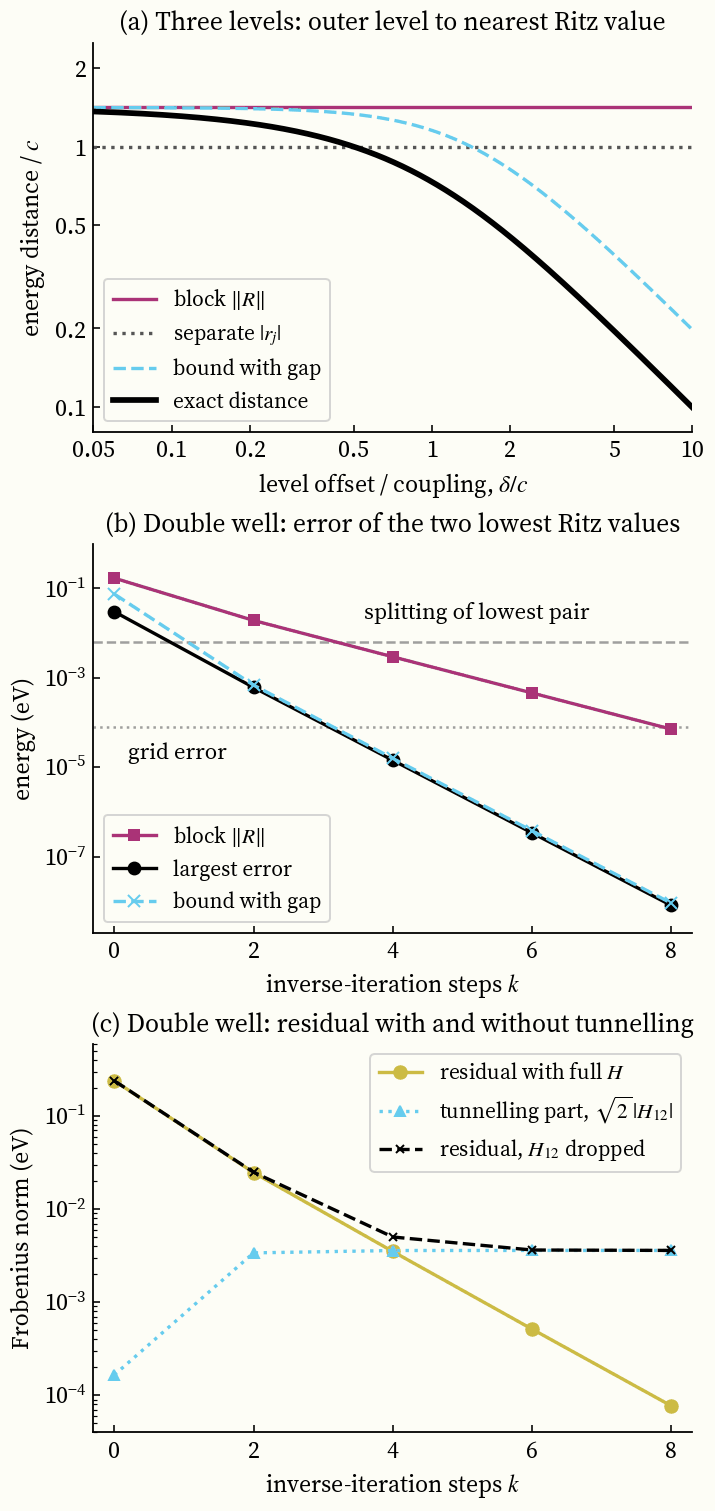

**Scale of the errors.** Ritz values are the eigenvalues of $H=Q^{T}AQ$, the Hamiltonian matrix $A$ restricted to a trial space with orthonormal basis $Q$. The spectral norm $\|R\|$ of the residual $R=AQ-QH$ limits their error, but how closely depends on the energy gap to the states left out.

In panel (a), two trial states at energies $\pm\delta$ couple with strength $c$ to an omitted state at zero. For $\delta\ll c$ the error approaches $\|R\|=\sqrt2\,c$. For $\delta\gg c$ it falls as $c^2/\delta$. The residual norm $|r_j|$ of a single Ritz vector covers the distance to the outer level only to the right of the point where the black curve crosses the dotted line.

Panel (b) shows the favourable regime: an electron in a one-dimensional model double well, solved on a grid. The two lowest levels lie close together, with the third about 0.56 eV above them. From $k=2$ to $k=8$ the magenta line descends about 2.4 decades and the black line about 4.9. Twice the descent on a logarithmic scale means that the error goes as $\|R\|^2$ divided by a gap. The grid error sets the useful limit for the absolute levels: compare where the black and magenta lines reach it. Iterating until $\|R\|$ gets there spends several steps on digits that belong to the matrix, not to the well.

Tunnelling, the element $H_{12}$ between functions localized in the two wells, is negligible in the initial residual of panel (c) and dominant in the final one if dropped. Contributions add in squares, so where the yellow and blue markers coincide, the black cross lies higher by $\sqrt2$. Thereafter it settles on a plateau that no further iteration lowers. With the plateau at 0.0036 eV and the true splitting at 0.00626 eV, omitting $H_{12}$ leaves a splitting of

$$\sqrt{0.00626^2-2\times0.0036^2}\ \text{eV}\approx0.0036\ \text{eV},$$

a loss of about two fifths.